Suppose a 0.75 eV infrared emitter must run at 350 K, and its Auger coefficient may not exceed the dotted design limit in panel (d). In the Auger process considered here, two electrons and a hole collide, and the recombination energy goes to the surviving electron instead of a photon. How light must the hole be? There is no 350 K curve, but its neighbours supply the answer.

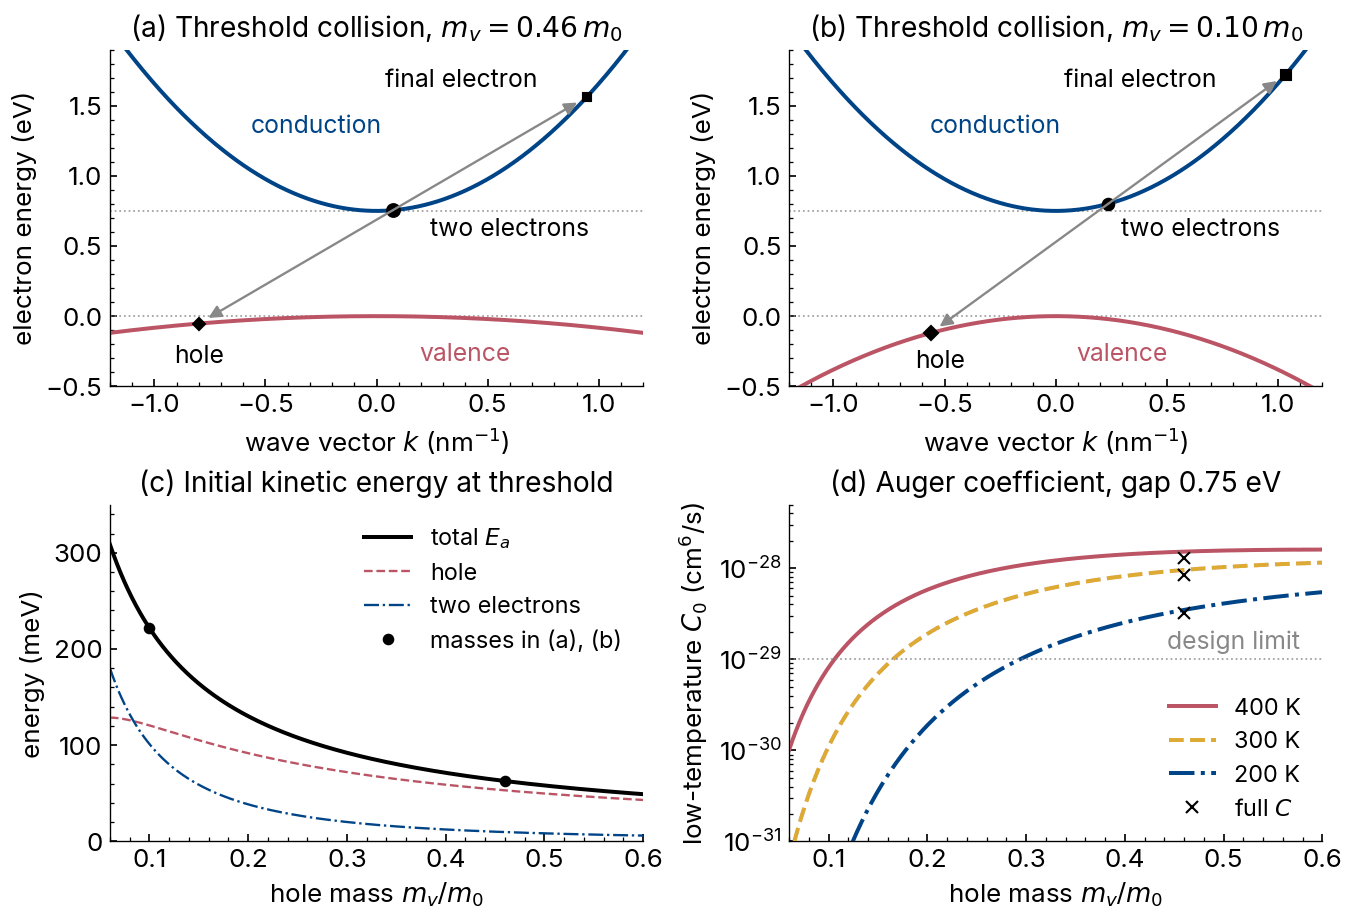

In (d), find where the 300 K and 400 K curves meet the dotted line. Carry those two hole masses up to the black curve in (c), which gives the least initial kinetic energy, $E_a$, that permits the collision. I read about 150 and 215 meV, each to within 10 meV.

Divided by the thermal energies $kT$ of 25.9 and 34.5 meV, these give 5.8 and 6.2. The ratio changes little because the Boltzmann factor $e^{-E_a/kT}$ dominates the rate. Taking 6.0 midway, where $kT=30.2$ meV, gives

$$E_a\approx6.0\times30.2\approx181\ \text{meV}.$$

For these parabolic, isotropic bands, with gap $E_g$ and electron mass $m_c=0.042\,m_0$, the hole mass follows from

$$m_v=m_c\left(\frac{E_g}{E_a}-1\right)\approx0.042\left(\frac{750}{181}-1\right)m_0\approx0.13\,m_0.$$

A 10 meV reading error shifts this by about $0.01\,m_0$, so **$0.12\,m_0$ is a sensible design target**.

Would cooling spare you the search for a lighter hole? At $0.46\,m_0$, a mass typical of InGaAs, look at the lowest cross in (d), the full thermal average at 200 K. It is still above the limit.

Use the target to shortlist materials, for instance strained layers with light in-plane holes, rather than as a device specification. The curves are low-temperature approximations for one Auger channel, and real bands are nonparabolic and warped, which shifts the threshold.